# Smoothing of grinding marks by transport-limited etching

**Student:** A ground backside pad carries parallel marks. If its dissolution is limited by diffusion, why should the marks disappear instead of being copied downwards?

**Lecturer:** Because the crests reach further into the diffusion layer and receive more of the species that dissolves the metal. To turn that into a rate we need premises.

1. The metal fills $y<h(x,t)$ and the electrolyte lies above it. The coordinate $y$ is measured from the mean surface, moves with it, and points into the liquid. The pad is laterally unlimited and nothing varies along the marks.
2. One mark pattern is $h=A(t)\cos kx$, with $kA\ll1$ and $A/d\ll1$.
3. The outer edge of the diffusion layer is the plane $y=d$. Stirring holds the acceptor concentration there at $c_b$, and the plane follows the mean surface, so $d$ is constant.
4. Inside the layer the acceptor moves by diffusion alone, with constant diffusivity $D$. The liquid is at rest relative to the wafer, and migration in the electric field is left out.
5. Dissolution is transport-limited: $c=0$ at every point of the metal surface.
6. Each mole of acceptor that arrives removes a metal volume $\omega$, wherever it arrives.
7. The number $\beta=\omega c_b$ is small, and we keep the leading order in it.

The acceptor is whatever dissolved species takes up the metal ions.

**Student:** Premise 7 looks unmotivated. What has $\beta$ to do with anything?

**Lecturer:** It decides whether the concentration field keeps up with the moving surface. Let $v_0$ be the mean recession speed. The surface moves towards negative $y$ in the wafer frame, so the resting liquid appears to move towards positive $y$ in ours. The diffusion equation becomes

$$\frac{\partial c}{\partial t}+v_0\frac{\partial c}{\partial y}=D\left(\frac{\partial^2c}{\partial x^2}+\frac{\partial^2c}{\partial y^2}\right).$$

Measure lengths in $d$ and time in $d/v_0$, the time in which a thickness $d$ is removed. Both terms on the left then carry the factor $v_0d/D$ relative to the right. For a flat surface, at leading order, the profile is linear and the flux is $Dc_b/d$. By premise 6,

$$v_0=\frac{\omega Dc_b}{d}=\frac{\beta D}{d},\qquad \frac{v_0d}{D}=\beta .$$

So for $\beta\to0$ at fixed $kd$ the left side drops out, and what remains is Laplace's equation, $\nabla^2c=0$. That is the quasi-steady problem. The surface still moves; time enters through the boundary position.

**Student:** I'll want to see the correction later. First, how does the surface move when it is tilted? The flux is normal to the surface, but $h$ is a vertical height.

**Lecturer:** The unit normal into the liquid is

$$\mathbf n=\frac{(-h_x,\,1)}{\sqrt{1+h_x^2}},\qquad h_x=\frac{\partial h}{\partial x}.$$

The metal recedes along its normal at speed $\omega D\,\mathbf n\cdot\nabla c$. A normal displacement corresponds to a vertical displacement larger by $\sqrt{1+h_x^2}$, and this factor cancels the root in $\mathbf n$. In the frame of the mean surface we add back $v_0$:

$$\frac{\partial h}{\partial t}=v_0-\omega D\left(\frac{\partial c}{\partial y}-h_x\frac{\partial c}{\partial x}\right)_{y=h}.$$

No small-slope step has been used in this line.

## The concentration above a wavy surface

**Lecturer:** Write $c=c_0+c_1$, where $c_0=c_by/d$ is the field over a flat surface and $c_1$ is of first order in $A$. The condition $c=0$ at $y=h$ reads

$$0=\frac{c_b}{d}h+c_1(x,0)+\text{second order},$$

so $c_1(x,0)=-(c_bA/d)\cos kx$. At the outer plane $c_0$ already equals $c_b$, so $c_1(x,d)=0$.

**Student:** The minus sign bothers me. You said crests receive more acceptor, yet $c_1$ is negative above a crest.

**Lecturer:** The rate depends on the gradient, not on the concentration. The crest is a sink pushed up into liquid that would otherwise contain acceptor, so the concentration there is lowered. Further out it must return to $c_b$ at the same plane, which makes the profile steeper. Let's calculate it.

The boundary data vary as $\cos kx$, so try $c_1=g(y)\cos kx$. Laplace's equation gives $g''=k^2g$, and the solution that vanishes at $y=d$ is proportional to $\sinh k(d-y)$. Matching the value at $y=0$,

$$c_1=-\frac{c_bA}{d}\,\frac{\sinh k(d-y)}{\sinh kd}\cos kx .$$

**Student:** You guessed a form. Could another solution fit the same boundary values?

**Lecturer:** Not among fields with the lateral period of the marks. Let $w$ be the difference of two such solutions. It obeys Laplace's equation and vanishes on both planes. Multiply $\nabla^2w=0$ by $w$ and integrate by parts over one period. The side terms cancel by periodicity, the terms on the planes vanish, and $\int|\nabla w|^2\,dx\,dy=0$ remains. Hence $w$ is constant, and its boundary value makes it zero.

Now take the gradient at the surface. The term $h_x\,\partial c/\partial x$ is of second order, because $c_0$ doesn't depend on $x$. Also $\partial c_0/\partial y$ is the same at $y=h$ as at $y=0$, because $c_0$ is linear. Therefore

$$\left(\frac{\partial c}{\partial y}-h_x\frac{\partial c}{\partial x}\right)_{y=h}
=\frac{c_b}{d}\Bigl[1+kA\coth(kd)\cos kx\Bigr]+\text{second order}.$$

The differentiation of $\sinh k(d-y)$ supplies a second minus sign. The bracket exceeds 1 at a crest and is below 1 in a trough, as the argument about steepness required.

## The decay law

**Lecturer:** Insert this into the equation of motion. The constant part cancels $v_0$, and the coefficients of $\cos kx$ give

$$\frac{dA}{dt}=-v_0\,k\coth(kd)\,A .$$

The mean removal is $s$, with $ds=v_0\,dt$. Dividing by $v_0$,

$$\frac{dA}{ds}=-KA,\qquad K=k\coth(kd),$$

and integration from $A_0$ at $s=0$ yields

$$\boxed{A(s)=A_0\exp\left[-ks\coth(kd)\right]}$$

**Student:** Where did the diffusivity go? A faster acceptor should smooth faster.

**Lecturer:** It does, in time. It also removes metal faster, by the same factor. Against removal, $D$, $c_b$ and $\omega$ cancel. If $c_b$ drifts slowly enough for the field to stay quasi-steady, $v_0$ changes with time but $K$ doesn't. At fixed $d$ the depth removed is then all you need to know.

**Student:** How much did you throw away with "second order"?

**Lecturer:** Compare each dropped term with the one kept. In the surface condition we dropped $h\,\partial c_1/\partial y$, which is smaller than $c_1$ by a factor of order $KA$. In the gradient we dropped $h\,\partial^2c_1/\partial y^2$ and $h_x\,\partial c_1/\partial x$. Relative to $\partial c_1/\partial y$ these are of order

$$\frac{k^2A}{K}=kA\tanh(kd)\le kA .$$

For the first factor, use

$$K=k+\frac{2k}{e^{2kd}-1}\le k+\frac1d,$$

which follows from $e^{2kd}-1\ge2kd$. Thus $KA\le kA+A/d$. Premise 2 makes all these ratios small, and they shrink further as $A$ decays.

## Short and long waves

**Student:** I have a simpler argument. Above a crest the layer has thickness $d-h$, so the flux is $Dc_b/(d-h)$. Expanding gives an excess $h/d$ and a decay $e^{-s/d}$. There's no wavelength in it.

**Lecturer:** Your argument treats each vertical column as isolated. That drops $\partial^2c/\partial x^2$, which is legitimate in the limit $kd\to0$. The full result agrees there, since $\coth(kd)\to1/(kd)$:

$$K\to\frac1d\quad(kd\to0),\qquad \frac Kk\to1\quad(kd\to\infty).$$

Long waves decay by a factor $e$ over a removal $d$, short waves over a removal $1/k$. Between the limits, $\coth(kd)>1$ and $\tanh(kd)<kd$ give $K>k$ and $K>1/d$. The decay length $1/K$ is therefore shorter than both $1/k$ and $d$.

**Student:** So lateral diffusion helps the crests as well?

**Lecturer:** Yes. A crest draws acceptor from above its neighbouring troughs. Differentiation shows how this depends on wavenumber and on the layer:

$$\frac{\partial K}{\partial k}=\frac{\sinh(2kd)-2kd}{2\sinh^2(kd)}>0,\qquad
\frac{\partial K}{\partial d}=-\frac{k^2}{\sinh^2(kd)}<0 .$$

At the same removal, finer marks lose a larger fraction of their amplitude. At the same wavelength, a thinner layer smooths more per removed depth.

**Student:** Then let me attack premise 3. You call the thickness fixed. Why can't I read that as a layer that follows the marks, with its outer edge at $y=d+h$?

**Lecturer:** You can pose that problem, but it has a different answer. The outer condition becomes $c=c_b$ at $y=d+h$, and to first order $c_1(x,d)=-(c_bA/d)\cos kx$, the same value as at the metal. The solution is now symmetric about the middle of the layer:

$$c_1=-\frac{c_bA}{d}\,\frac{\cosh k(y-d/2)}{\cosh(kd/2)}\cos kx .$$

Its gradient at $y=0$ replaces $K$ by

$$K_{\rm f}=k\tanh\left(\frac{kd}{2}\right).$$

For $kd\to0$ this tends to $k^2d/2$, so the decay length $1/K_{\rm f}$ grows without bound. A layer that follows a long wave has the same thickness above crest and trough, and the wave is copied downwards. For $kd\to\infty$ both cases give a rate $k$. The long-wave smoothing in our result comes from the plane outer edge.

The two rates merge for short waves and separate for long ones, where $Kd$ levels off at 1 while $K_{\rm f}d$ keeps falling. Plotted are both decay rates per removal, multiplied by $d$, against $kd$, together with the short-wave limit and the value from your column argument. In this scaled form no other parameter has to be fixed.

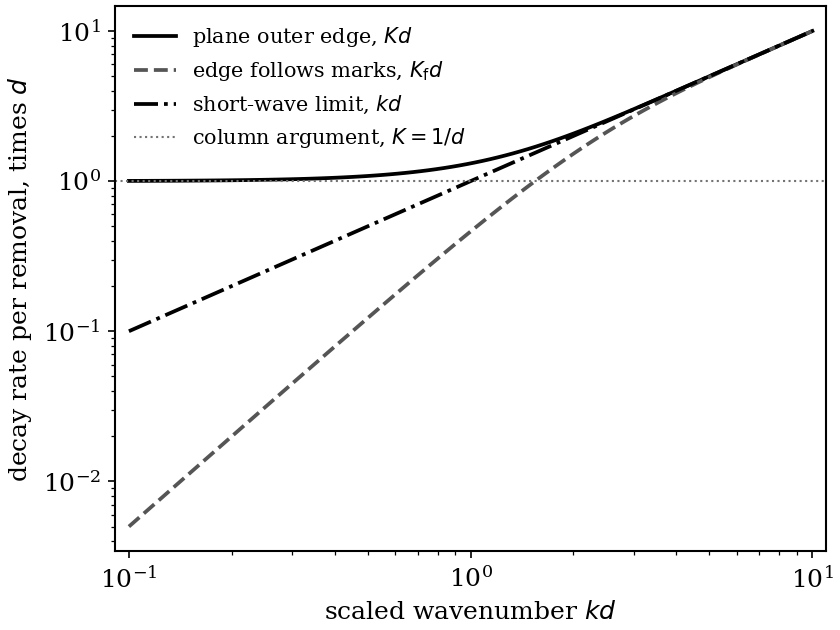

**Student:** And if the limiting step is removal of dissolved metal, not supply of an acceptor?

**Lecturer:** Let the dissolved metal have a saturation concentration $c_s$ at the surface and concentration zero at the outer plane. Define $\varphi=c_s-c$. Then $\varphi$ vanishes at the metal, equals $c_s$ at the plane, and obeys the same diffusion equation. If $V_m$ is the molar volume of the metal, a receding surface releases $1/V_m$ moles per unit volume, of which $c_s$ stay in the newly opened liquid. The rest diffuses away. So the surface law keeps its form with

$$\omega=\frac{1}{1/V_m-c_s},\qquad \beta=\omega c_s .$$

For small $\beta$ the decay law is unchanged.

## The price of the quasi-steady step

**Student:** You still owe me the correction from the moving surface.

**Lecturer:** We can keep both dropped terms and solve the linear problem again. Measure lengths in $d$, concentrations in $c_b$ and time in $d^2/D$. Write $u=kd$, and let $P$ be the mean speed in these units.

The flat profile satisfies $c_0''=Pc_0'$ with $c_0(0)=0$ and $c_0(1)=1$:

$$c_0=\frac{e^{Py}-1}{e^P-1}.$$

The surface law demands $P=\beta c_0'(0)=\beta P/(e^P-1)$, hence $P=\ln(1+\beta)$.

Let the amplitude be $a$, decaying as $e^{-qPt}$. The removal in units of $d$ is $Pt$, so $q$ is the decay rate per removal, to be compared with $Kd=u\coth u$. Put $c_1=-a\,c_0'(0)f(y)\cos ux$, with $f(0)=1$ and $f(1)=0$. The diffusion equation gives

$$f''-Pf'-(u^2-Pq)f=0,$$

which is solved by

$$f=e^{Py/2}\frac{\sinh\mu(1-y)}{\sinh\mu},\qquad \mu^2=u^2+\frac{P^2}{4}-Pq .$$

**Student:** The flat profile is curved now, so its gradient changes between $y=0$ and $y=h$.

**Lecturer:** Right, and that adds $c_0''(0)\,a=Pc_0'(0)\,a$ to the gradient. With $\beta c_0'(0)=P$ and $f'(0)=P/2-\mu\coth\mu$, the surface law becomes

$$\frac{da}{dt}=-a\left[P^2-P\left(\frac P2-\mu\coth\mu\right)\right]
=-aP\left(\mu\coth\mu+\frac P2\right).$$

Therefore

$$q=\mu\coth\mu+\frac P2 .$$

Since $\mu$ contains $q$, this is an equation to be solved for $q$. On the branch where $q$ stays finite as $\beta\to0$, we have $P\to0$, $\mu\to u$ and $q\to u\coth u$. The quasi-steady result is recovered, and for any chosen $\beta$ we can compute the difference.

## A copper backside pad in the model

**Student:** Then give me numbers for a copper pad.

**Lecturer:** We take a model copper backside pad of given thickness 12 µm in a diffusion-limited electropolish. The decay law contains no bulk property of the metal, so the inputs are geometry and the layer thickness. We assume $d=$ 20 µm, $D=$ 200 µm²/s and $\beta=$ 0.01. The results belong to this model.

The given surface carries two patterns, each of amplitude 100 nm: grinding marks of wavelength 10 µm and a waviness of wavelength 200 µm. The given mean removal is $s=$ 5 µm.

**Student:** Two patterns at once? You derived the law for one.

**Lecturer:** The first-order problem is linear, so the fields add and each amplitude follows its own exponential. For the finer pattern $kA_0=$ 0.0628, and for both $A_0/d=$ 0.00500. With $k=2\pi/\lambda$ for wavelength $\lambda$:

| Quantity | Grinding marks | Waviness |
|---|---|---|
| $kd$ | 12.6 | 0.628 |
| Decay length $1/K$ (µm) | 1.59 | 17.7 |
| Remaining fraction $A/A_0$ | 0.0432 | 0.754 |
| Remaining amplitude (nm) | 4.32 | 75.4 |
| Removal for a tenfold reduction, $\ln(10)/K$ (µm) | 3.66 | 40.8 |

**Student:** So more polishing would also flatten the waviness tenfold?

**Lecturer:** Not within this pad. The required removal exceeds its thickness, while the grinding marks need less than the removal we have specified.

The leading-order speed is $v_0=\beta D/d=$ 0.100 µm/s, so the polish takes $s/v_0=$ 50 s.

**Student:** And the quasi-steady error at this $\beta$?

**Lecturer:** Solving the equation for $q$ changes the decay rate per removal of the waviness by 0.13 %. For the grinding marks the relative change is smaller still. At the specified removal, the model pad retains 4.32 % of its grinding-mark amplitude and 75.4 % of its waviness.